Fine-structure transitions of a ²P atom: limits and scaling

1. The two-state problem

An atom has one p electron outside closed shells, with orbital angular momentum l and spin s in units of ħ. The spin-orbit operator (2Δ/3) l·s, with Δ > 0, puts the level j = 3/2 at Δ/3 and the level j = 1/2 at −2Δ/3. A spherical closed-shell partner at distance R gives the orbital with m = 0 about the internuclear axis the energy V_Σ(R), and the orbitals with m = ±1 the energy V_Π(R). Write W = V_Σ − V_Π and measure energies from V_Π.

The electron is taken to be confined to these six states, whose orbitals and splitting Δ do not depend on R. The nuclei follow a prescribed path at constant speed v. This presupposes a kinetic energy large compared with Δ and with the potentials in the region where the states mix. Sections 3 to 6 treat a head-on path, on which the axis does not turn and the projection Ω of j on it is conserved.

The states Ω = ±3/2 are then pure j = 3/2 and do not mix. The blocks Ω = ±1/2 are equivalent, so take Ω = 1/2, with basis |Σ⟩ = |m = 0, spin up⟩ and |Π⟩ = |m = 1, spin down⟩. With Condon–Shortley phases and k = √2/3,

H_ΣΣ = W,  H_ΠΠ = −Δ/3,  H_ΣΠ = kΔ.  (1)

At W = 0 the eigenstates are

|3/2⟩ = √(2/3) |Σ⟩ + √(1/3) |Π⟩,
|1/2⟩ = −√(1/3) |Σ⟩ + √(2/3) |Π⟩.  (2)

Predict: which energy couples the two states (2), and can their levels be made to cross?

W acts on the Σ component of each state, so in this basis

H(3/2, 3/2) = Δ/3 + 2W/3,
H(1/2, 1/2) = −2Δ/3 + W/3,
H(3/2, 1/2) = −√2 W/3.  (3)

The gap between the eigenvalues, the adiabatic energies, is

G = √[(Δ + W/3)² + 8W²/9] = √(Δ² + 2ΔW/3 + W²).  (4)

The two squares cannot vanish together, so the levels do not cross. Define w = |W|/Δ and an angle θ between 0 and π by cos θ = 1/3 for W < 0 and cos θ = −1/3 for W > 0. Then sin θ = 2k and G = Δ√(1 − 2w cos θ + w²).

2. Dimensional analysis

Let |W| = C/Rⁿ with n > 2. A collision with reduced mass μ and impact parameter b involves six dimensional quantities: Δ, C, ħ, v, μ and b.

Predict: how many independent pure numbers do they form, and which of them control a head-on passage at constant speed?

Six quantities built from mass, length and time give three groups. With R₀ = (C/Δ)^(1/n), the distance at which w = 1, they can be chosen as

ξ = ΔR₀/(ħv),  b/R₀,  M = μΔR₀²/(2ħ²).  (5)

In the variable x = R/R₀ the Schrödinger equation on an outward path is i dψ/dx = ξ(H/Δ)ψ, and H/Δ depends on x through w = x⁻ⁿ. For given n and sign of W, the single number ξ therefore fixes the transition probability. It equals v₀/v, with the velocity scale v₀ = ΔR₀/ħ. The mass enters through the kinetic energy E = μv²/2, since E/Δ = M/ξ².

For comparison take the exponential law w = exp[−α(R − R₀)]. With it, (3) is Nikitin's model with |cos θ| = 1/3, and the controlling number is λ = Δ/(ħαv). Matching the logarithmic slopes of the two laws at R₀ gives α = n/R₀ and λ = ξ/n.

3. Weak and strong interaction

Expanding (4) at the two ends gives

G/Δ = 1 − w cos θ + 4w²/9 + … for w ≪ 1,
G/Δ = w − cos θ + 4/(9w) + … for w ≫ 1.  (6)

The leading terms cross at w = 1. For W > 0 the gap grows steadily with w. For W < 0 it first shrinks, to a minimum of 2√2 Δ/3 at w = 1/3.

Predict: for W < 0, do the eigenstates turn fastest at this minimum of the gap?

The eigenstates of (3) are rotated from the states (2) through an angle of magnitude χ, where tan 2χ = w sin θ/(1 − w cos θ). For small w, χ = kw(1 + w cos θ + …), and j labels the states. For large w, χ = (π − θ)/2 − k/w + …, and Σ and Π label them. Differentiating with respect to u = ln w gives

dχ/du = k/[2(cosh u − cos θ)].  (7)

This peaks at w = 1 for either sign of W, so the rotation is centred on |W| = Δ and not on the smallest gap. It falls to half its peak where cosh u = 2 − cos θ. For W < 0 those points are w = 1/3 and w = 3.

The non-adiabatic coupling has the magnitude |dχ/dR|. For the exponential law this is α times (7). For the power law it is n/R times (7), and the extra factor, proportional to w^(1/n), moves the peak inward. For n = 3 and W < 0 the maximum satisfies 3w² + w − 6 = 0, which gives w = 1.26 and R = 0.927 R₀.

4. Fast passage

Let P be the probability that an outward passage, begun in one adiabatic state at w ≫ 1, ends in the other at w ≪ 1. By unitarity P is the same for both starting states, and because H is real it is the same for an inward passage. Start in |Σ⟩. For W < 0 this is the lower state, and a transition ends in j = 3/2. For W > 0 it is the upper state, and a transition ends in j = 1/2.

Predict: what does P approach as v grows, and is the first correction proportional to 1/v?

When the spin-orbit term has no time to act, |Σ⟩ gathers a phase and is otherwise unchanged. Projection on (2) gives the plateau P₀ = (1 + cos θ)/2, which is 2/3 for W < 0 and 1/3 for W > 0.

For the correction take W < 0, write the state as c_Σ|Σ⟩ + c_Π|Π⟩, and define the phase still to be gathered,

Φ(R) = (1/ħv) ∫ |W| dR′, from R to ∞.

To first order in Δ, (1) gives c_Σ = exp(−iΦ) and c_Π = −i(kΔ/ħv) ∫ exp(−iΦ) dR, integrated from the start of the path. In a fast passage there is a stretch where Φ is already small while the spin-orbit phase gathered since Φ fell through 1 is still small. End the integral there, since the populations of the j levels have then reached their final values to this order.

At that point c_Σ tends to 1, and projection on |3/2⟩ gives P = 2/3 + 2k Re c_Π. For W > 0 the phase changes sign, and so does the product of the two coefficients when |1/2⟩ replaces |3/2⟩. Both cases therefore give

P = P₀ − (4Δ/9ħv) ∫ sin Φ dR + …,  (8)

where the convergent integral may be extended over the whole path.

For the exponential law Φ = λw, so |dR| = dΦ/(αΦ). The integral is π/(2α), and

P = P₀ − (2π/9)λ + … for λ ≪ 1.  (9)

For n = 3, Φ = R_W²/(2R²), with a new length R_W = √(C/ħv) = R₀√ξ. The integral is of Fresnel type and equals (√π/2)R_W, so

P = P₀ − (2√π/9) ξ^(3/2) + … for ξ ≪ 1.  (10)

The correction goes as v^(−3/2). It is generated near R_W, which lies well inside R₀ when ξ is small, so matching the slopes at R₀ does not reproduce it. For general n, Φ reaches 1 at a distance proportional to R₀ξ^(1/(n−1)), and (8) gives a correction proportional to ξ^(n/(n−1)). The linear law returns as n → ∞.

5. The exponential law at any speed

Take W < 0, set z = λw and D = z d/dz, and let the path begin at z → ∞. Eliminating c_Σ from the equations of motion of (1) leaves

(z − iD)(λ/3 − iD) c_Π = (2λ²/9) c_Π.

The solution that ends as pure j = 3/2 at z → 0 contains Kummer's function:

c_Π = √(1/3) z^(iλ/3) ₁F₁(2iλ/3; 1 + iλ; −iz).

As z → ∞ the modulus of this ₁F₁ tends to exp(πλ/3) |Γ(1 + iλ)/Γ(1 + iλ/3)|. Use |Γ(1 + iλ)|² = πλ/sinh πλ and put y = exp(2πλ/3). Then |c_Π|² tends to y sinh(πλ/3)/sinh(πλ) = y²/(y² + y + 1).

For W < 0, |Π⟩ is the upper state and joins j = 3/2, so this limit is 1 − P. For W > 0 the argument of ₁F₁ changes sign, which replaces the factor y before the sinh by 1/y. Now |Π⟩ is the lower state, and the limit is P itself. Labelling P by the sign of W,

P₋ = (y + 1)/(y² + y + 1),  P₊ = 1/(y² + y + 1).  (11)

Expansion about λ = 0 reproduces (9) for both signs.

Predict: which sign of W gives the larger probability in a slow passage?

For λ ≫ 1, expansion of (11) in 1/y gives

P₋ = exp(−2πλ/3) [1 − exp(−4πλ/3) + …],
P₊ = exp(−4πλ/3) [1 − exp(−2πλ/3) + …].  (12)

The case W < 0, whose gap narrows, has the larger probability, and at leading order P₊ is the square of P₋. Both exponents are π(1 − cos θ)Δ/(ħαv). Define the crossover to slow passage as the point where the exponent equals 1. It lies at λ = 3/(2π) for W < 0 and at λ = 3/(4π) for W > 0.

A complete head-on collision has two passages. Assume that the nuclei are reflected well inside the mixing region. A change of j can occur on the way in or on the way out, each route with amplitude of modulus √[P(1 − P)]. Averaged over their relative phase, the probability of a change of j within the block is 2P(1 − P).

Predict: does this probability rise steadily with speed?

It tends to 4/9 at high speed for both signs. For W > 0, P stays below 1/3 and the rise is steady. For W < 0, P passes through 1/2, where 2P(1 − P) has a maximum of 1/2. By (11) this happens at y² = y + 1, that is, at λ = (3/2π) ln[(1 + √5)/2] = 0.230.

How much does the sign of W matter between the fast and the slow limit? The figure shows, for the exponential law, the probabilities P₋ and P₊ of (11) for a transition between the adiabatic states in one passage, and the phase-averaged probability 2P(1 − P) of a change of j in two, against λ, so that the speed rises to the left. At high speed the single passages level off at 2/3 and 1/3 while both two-passage curves approach 4/9; as the speed falls, the two-passage curve for W > 0 drops steadily, whereas that for W < 0 first climbs to 1/2 at λ = 0.230 and then stays the higher of the two.

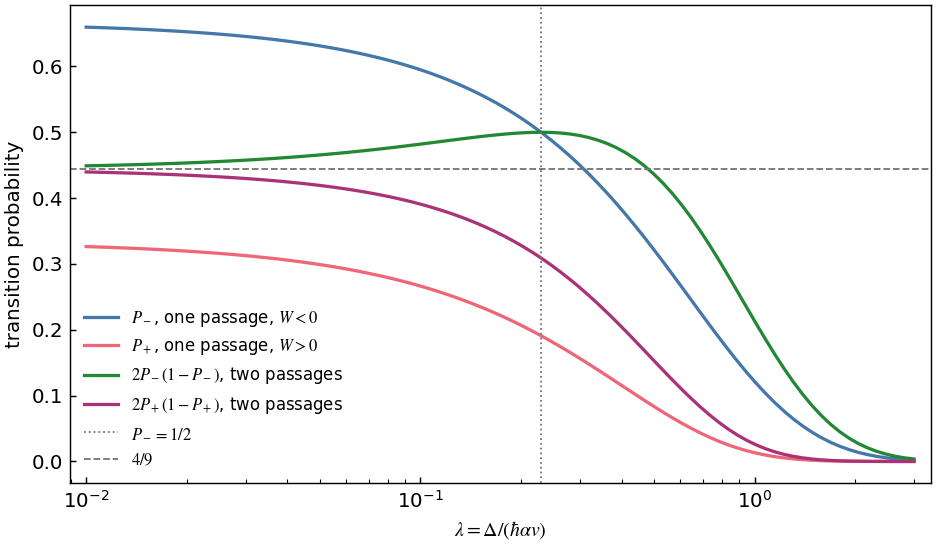

6. Slow passage under a power law

The Dykhne–Davis–Pechukas formula applies to a real symmetric two-state Hamiltonian that is analytic along the path and has no degeneracy on it. If the nearest complex zero R_c of G² is simple, and no other singularity intervenes, the slow limit is

P ≈ exp[−(2/ħv) Im ∫ G dR], integrated from R₀ to R_c.

Predict: where does G vanish in the complex plane?

G² = Δ²(w − exp(iθ))(w − exp(−iθ)), so the zeros lie on the circle |w| = 1. For the power law the nearest one in the upper half plane is R_c = R₀ exp(iθ/n). Follow the arc R = R₀ exp(iφ/n), on which w = exp(−iφ) and G = Δ exp(−iφ/2) √(2 cos φ − 2 cos θ). This gives

P ≈ exp(−κₙξ),
κₙ = (2/n) ∫ cos[(1/2 − 1/n)φ] √(2 cos φ − 2 cos θ) dφ,  (13)

with φ running from 0 to θ.

For large n, expand the first cosine as cos(φ/2) + (φ/n) sin(φ/2) + …. The substitution t = sin(φ/2) turns the first term into the area of a quarter circle, and

nκₙ = π(1 − cos θ) + B/n + …,
B = 2 ∫ φ sin(φ/2) √(2 cos φ − 2 cos θ) dφ,

over the same interval. Since ξ = nλ, the first term is the exponent of (12). The integrand of B is positive, so the leading correction lowers the probability. For W < 0, B = 0.396.

For n = 3 and W < 0 the full integral (13) gives κ₃ = 0.728. The exponent exceeds that of the matched exponential law by 4.3 percent, and it equals 1 at ξ = 1.37. From the fast side, the correction in (10) becomes as large as the plateau at ξ = (3/√π)^(2/3) = 1.42. The two limits thus place the crossover at nearly the same speed.

7. Large impact parameter

Now take n = 3 and a straight path with R² = b² + v²t². The axis turns through the angle β, with tan β = τ = vt/b, so all six states take part. In a basis fixed in space the interaction is WT plus a multiple of the unit operator, where T is the projector on the orbital along the axis, minus 1/3.

Predict: which length limits the reach of a fast collision, R₀, R_W or ħv/Δ?

To first order in W the transition amplitudes are, apart from a phase, the matrix elements of A = (1/ħ) ∫ WT exp(iΔt/ħ) dt. T is a tensor of rank 2 and has no elements within j = 1/2. The projector on that level is 1/3 − (2/3) l·s, and the trace over spin removes l·s. The probability of excitation to j = 3/2, averaged over the two initial states, is therefore P_b = (1/3) tr(A†A), with the trace taken over the three orbitals.

T is the sum of a constant part and two parts proportional to exp(±2iβ). They are orthogonal under the trace and have squared norms 1/6, 1/4 and 1/4. With q = Δb/(ħv) = ξb/R₀,

P_b = (R_W/b)⁴ [J₀²/18 + (J₊² + J₋²)/12].  (14)

The integrals, taken over all τ, are expressed by the modified Bessel functions K₁(q) and K₂(q):

J₀ = ∫ exp(iqτ)(1 + τ²)^(−3/2) dτ = 2qK₁,
J± = ∫ (1 ± iτ)² exp(iqτ)(1 + τ²)^(−5/2) dτ = (4/3)q²K₂ − 2qK₁ ∓ (4/3)q²K₁.

Equation (14) is the lowest order in (R_W/b)² at fixed q. Insert the series of the Bessel functions for small and for large argument. In the first case the terms in q² ln q cancel, and

P_b = (8/27)(R_W/b)⁴ (1 + q²/2 + …) for q ≪ 1,
P_b = (8π/27)(R_W/b)⁴ q³ exp(−2q) [1 + 3/(4q) + …] for q ≫ 1.  (15)

The crossover between the power tail and the exponential cutoff lies near b = ħv/Δ = R₀/ξ. For ξ ≪ 1 the three lengths are ordered as R₀√ξ ≪ R₀ ≪ R₀/ξ, and they merge at ξ = 1.

As ξ → 0, Δ drops out of the equations of motion and the probability becomes a function of b/R_W. It is bounded by 1 and has a b⁻⁴ tail, so the cross section 2π ∫ P_b b db converges. It scales as R_W² = C/(ħv), and the reach of a fast collision is R_W.

8. Numbers for a model of H(2p) + H⁺

Assume that the electron stays in the 2p shell of one proton, with no coupling to other orbitals and no transfer to the second proton. Keep the interaction through the quadrupole term, and take μ as half the proton mass. All numbers below belong to this model. Let a₀ be the Bohr radius, E_h the hartree and α_f the fine-structure constant.

The 2p radial function is proportional to r exp(−r/2a₀), which gives ⟨r²⟩ = 30a₀² and ⟨r⁻³⟩ = 1/(24a₀³). The spin-orbit operator (α_f²/2)E_h(a₀/r)³ l·s then gives Δ = α_f²E_h/32 = 0.0453 meV.

Predict: is W positive or negative when the partner is a positive charge?

The atom is neutral, and the dipole term has no elements within 2p. The quadrupole term is −E_h a₀ r²(3 cos²γ − 1)/(2R³), where γ is the angle between the electron's position and the axis. The average of (3 cos²γ − 1)/2 is 2/5 for m = 0 and −1/5 for m = ±1. Hence

V_Σ = −12E_h(a₀/R)³,  V_Π = 6E_h(a₀/R)³,  W = −18E_h(a₀/R)³.

So W < 0, cos θ = 1/3, n = 3 and C = 18E_h a₀³. The scales follow:

R₀ = 221 a₀ = 11.7 nm
Half-peak points of (7): R = 153 a₀ and 319 a₀
Smallest gap: 0.0427 meV
Velocity scale: v₀ = 805 m/s
Mass parameter: M = 37.4
Crossover κ₃ξ = 1: v = 586 m/s, E = 0.896 meV

The excluded 2s orbital has a dipole element of magnitude 3a₀ with the 2p orbital along the axis. Its coupling, 3E_h(a₀/R)², is R/(6a₀) times |W|, a factor of 36.9 at R₀. The restriction to 2p is thus a defining assumption of the model and does not follow from the large size of R₀.

The next lines compare the asymptotic forms for the power law with (11) for the matched exponential law, λ = ξ/3.

ξ = 0.1: v = 8.05 km/s, E/Δ = 3740; (10) gives 0.65, (11) gives 0.64.
ξ = 0.3: v = 2.68 km/s, E/Δ = 415; (10) gives 0.60, (11) gives 0.59.
ξ = 3: v = 0.268 km/s, E/Δ = 4.15; (13) gives 0.11, (11) gives 0.12.

Predict: can the exponent in (13) be made as large as one likes by lowering the speed?

Not within the premise of constant speed. A transfer of energy Δ changes the speed by the fraction Δ/(2E) = ξ²/(2M), to first order, and excitation from j = 1/2 closes at E = Δ, where ξ = √M. The exponential law (13) therefore requires

1/κ₃ ≪ ξ ≪ √M.

In the model the two bounds are 1.37 and 6.11. Their ratio κ₃√M = 4.45 is also the value the exponent would reach at threshold, so the slow regime spans less than a factor of five in speed. For n = 3, (5) gives √M ∝ μ^(1/2) C^(1/3) Δ^(1/6). The range of slow passage at constant speed thus widens as the square root of the reduced mass and as the sixth root of the fine-structure splitting.